\section*{Quantum capacitance of graphene}

\subsection*{Statement}

Graphene is modelled as a uniform sheet with two bands $E=\pm\hbar v_F k$, continued to all $k$, with twofold spin and twofold valley degeneracy. Energies are measured from the Dirac point, $\mu$ is the chemical potential on that scale, $e>0$ is the elementary charge, and $\eta=\mu/k_BT$. The electron density in the upper band is $n$, the hole density in the lower band is $p$, and the sheet is neutral when $n=p$. The quantum capacitance per area is
\begin{equation}
C_Q=e^2\,\frac{\partial (n-p)}{\partial\mu}.
\label{eq:def}
\end{equation}
At thermal equilibrium and fixed $T$,
\begin{equation}
C_Q=\frac{2e^2k_BT}{\pi\hbar^2v_F^2}\,\ln\!\left[2(1+\cosh\eta)\right].
\label{eq:result}
\end{equation}
The minimum lies at $\mu=0$ and equals
\begin{equation}
C_{Q,\min}=\frac{2e^2k_BT}{\pi\hbar^2v_F^2}\,\ln 4 .
\label{eq:min}
\end{equation}
For $|\mu|\gg k_BT$,
\begin{equation}
C_Q\to\frac{2e^2|\mu|}{\pi\hbar^2v_F^2},\qquad
C_Q\simeq\frac{2e^2}{\hbar v_F}\sqrt{\frac{|n-p|}{\pi}} .
\label{eq:limit}
\end{equation}
At 300 K and an assumed velocity $v_F$ of 1000 km/s, the minimum is 0.844 $\mu$F/cm$^2$.

\subsection*{A wrong attempt}

\textbf{This derivation is wrong, and so is its answer, equation \eqref{eq:wrong}.}

Each band has $4k\,dk/(2\pi)$ states per area between $k$ and $k+dk$. With $k=|E|/\hbar v_F$ the density of states is
\begin{equation}
g(E)=\frac{2|E|}{\pi\hbar^2v_F^2}.
\label{eq:dos}
\end{equation}
The mobile charge per area is taken to be that of the electrons in the upper band:
\begin{equation}
\sigma=-en,\qquad n=\int_0^\infty g(E)f(E)\,dE,\qquad
f(E)=\frac{1}{1+e^{(E-\mu)/k_BT}} .
\label{eq:fault}
\end{equation}
Since $\partial f/\partial\mu=-\partial f/\partial E$ and $g(0)=0$, integration by parts gives
\begin{equation}
\frac{\partial n}{\partial\mu}=\frac{2}{\pi\hbar^2v_F^2}\int_0^\infty f(E)\,dE
=\frac{2k_BT}{\pi\hbar^2v_F^2}\ln(1+e^{\eta}).
\label{eq:dn}
\end{equation}
Multiplication by $e^2$ yields the wrong answer
\begin{equation}
C_Q^{\mathrm{w}}=\frac{2e^2k_BT}{\pi\hbar^2v_F^2}\ln(1+e^{\eta})
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
At the Dirac point it gives 0.422 $\mu$F/cm$^2$.

\subsection*{The symptom}

The density of states \eqref{eq:dos} is even in $E$, so exchanging electrons with holes and $\mu$ with $-\mu$ must leave the capacitance unchanged. The wrong answer instead obeys
\begin{equation}
C_Q^{\mathrm{w}}(\mu)-C_Q^{\mathrm{w}}(-\mu)=\frac{2e^2\mu}{\pi\hbar^2v_F^2},
\label{eq:symptom}
\end{equation}
which vanishes only at $\mu=0$.

The limit $T\to0$ shows the same defect. Raising $\mu$ by $d\mu$ then fills $g(\mu)\,d\mu$ states per area, so the capacitance must be $e^2g(\mu)$ on either side of the Dirac point. For $\mu<0$ this is positive, whereas \eqref{eq:wrong} tends to zero.

\subsection*{The faulty line}

The fault is $\sigma=-en$ in \eqref{eq:fault}. The neutral reference is a full lower band and an empty upper band. An empty state in the lower band therefore contributes a charge $+e$, and the correct line is
\begin{equation}
\sigma=-e(n-p),\qquad p=\int_{-\infty}^{0}g(E)\left[1-f(E)\right]dE .
\label{eq:mend}
\end{equation}
The integral for $n$ and its derivative \eqref{eq:dn} are correct and can be kept.

\subsection*{Mended derivation}

Replacing $E$ by $-E$ in \eqref{eq:mend} gives
\begin{equation}
p=\int_0^\infty\frac{g(E)\,dE}{1+e^{(E+\mu)/k_BT}} .
\end{equation}
This is the integral for $n$ with $\mu$ replaced by $-\mu$. Hence \eqref{eq:dn} implies
\begin{equation}
\frac{\partial p}{\partial\mu}=-\frac{2k_BT}{\pi\hbar^2v_F^2}\ln(1+e^{-\eta}).
\label{eq:dp}
\end{equation}
Raising $\mu$ removes holes, and both changes make the sheet more negative. Their contributions to \eqref{eq:def} therefore add:
\begin{equation}
C_Q=\frac{2e^2k_BT}{\pi\hbar^2v_F^2}
\left[\ln(1+e^{\eta})+\ln(1+e^{-\eta})\right].
\label{eq:sum}
\end{equation}
The product $(1+e^\eta)(1+e^{-\eta})$ equals $2(1+\cosh\eta)$, which proves \eqref{eq:result}. Because $\cosh\eta\ge1$, with equality at $\eta=0$, \eqref{eq:min} follows.

For the limits, write
\begin{equation}
\ln[2(1+\cosh\eta)]=|\eta|+2\ln(1+e^{-|\eta|}).
\label{eq:split}
\end{equation}
The last term vanishes as $|\eta|\to\infty$, which gives the first limit in \eqref{eq:limit}. Integrating $C_Q/e^2$ from the Dirac point gives
\begin{equation}
|n-p|=\frac{\mu^2}{\pi\hbar^2v_F^2}
+\frac{4(k_BT)^2}{\pi\hbar^2v_F^2}\int_0^{|\eta|}\ln(1+e^{-t})\,dt .
\label{eq:density}
\end{equation}
The integral stays below its limit $\pi^2/12$, while the first term grows as $\mu^2$. Thus $|\mu|/\left(\hbar v_F\sqrt{\pi|n-p|}\right)\to1$, which gives the square-root law in \eqref{eq:limit}.

\subsection*{Size of the error on a back gate}

The sheet lies on 300 nm of SiO$_2$, modelled as a plate capacitor with an assumed relative permittivity $\varepsilon_r$ of 3.9. The gate is an equipotential, there is no fixed charge, and the sheet is neutral at gate voltage $V_G=0$. Then
\begin{equation}
V_G=\frac{\mu}{e}+\frac{e(n-p)}{C_{\mathrm{ox}}},\qquad
C_{\mathrm{ox}}=\frac{\varepsilon_r\varepsilon_0}{d}.
\label{eq:gate}
\end{equation}
The gate charge per area is $e(n-p)$. Differentiating it with respect to $V_G$ gives the series capacitance
\begin{equation}
C_G=\frac{C_{\mathrm{ox}}C_Q}{C_{\mathrm{ox}}+C_Q}.
\label{eq:series}
\end{equation}
Here $C_{\mathrm{ox}}$ is 11.5 nF/cm$^2$. The table compares the two formulas at equal $\mu$. Capacitances are in nF/cm$^2$, and $C_G^{\mathrm{w}}$ is \eqref{eq:series} with $C_Q^{\mathrm{w}}$ inserted.

\begin{center}
\begin{tabular}{lccc}
\hline
$\mu$ (eV) & $-$0.1 & 0 & $+$0.1\\
\hline
$C_Q$ & 2380 & 844 & 2380\\
$C_Q^{\mathrm{w}}$ (wrong) & 12.6 & 422 & 2370\\
Shortfall in $C_Q$ (\%) & 99.5 & 50.0 & 0.53\\
$C_G$ & 11.5 & 11.4 & 11.5\\
$C_G^{\mathrm{w}}$ (wrong) & 6.01 & 11.2 & 11.5\\
Shortfall in $C_G$ (\%) & 47.5 & 1.33 & 0.0026\\
\hline
\end{tabular}
\end{center}

At the Dirac point the slip halves $C_Q$, but $C_G$ falls by 1.33\,\%, because the smaller oxide capacitance dominates the series combination. Far enough on the hole side this protection fails, since $C_Q^{\mathrm{w}}$ tends to zero as $\mu\to-\infty$. At $\mu=-$0.1 eV, which \eqref{eq:density} and \eqref{eq:gate} place at $V_G=-$12.5 V, the wrong quantum capacitance is 1.09 times $C_{\mathrm{ox}}$, and the gate capacitance comes out 47.5\,\% too small. As $\mu\to-\infty$ in the model, $C_G^{\mathrm{w}}$ tends to zero while the correct $C_G$ tends to $C_{\mathrm{ox}}$, so the relative error approaches 100\,\%.

The wrong $C_Q^{\mathrm{w}}$ drops through $C_{\mathrm{ox}}$ near $\mu=-$0.1 eV, while the correct $C_Q$ is symmetric about the Dirac point and stays far above $C_{\mathrm{ox}}$. The figure shows both quantum capacitances against $\mu$ on a logarithmic scale, at $T=$ 300 K and $v_F=$ 1000 km/s, with a horizontal line at $C_{\mathrm{ox}}$ for 300 nm of oxide with $\varepsilon_r=$ 3.9.

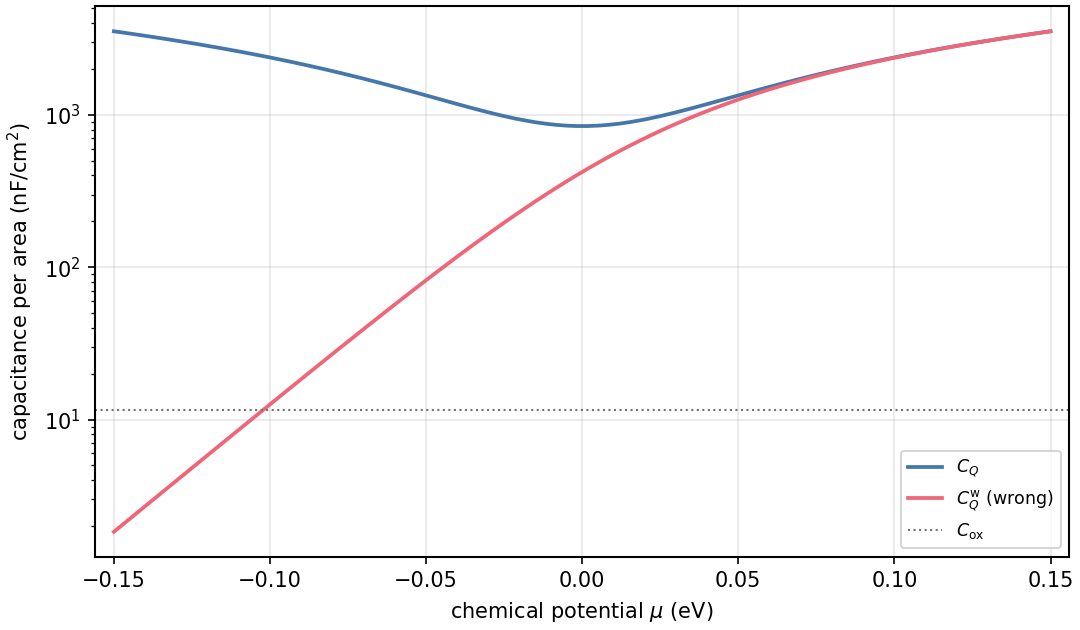

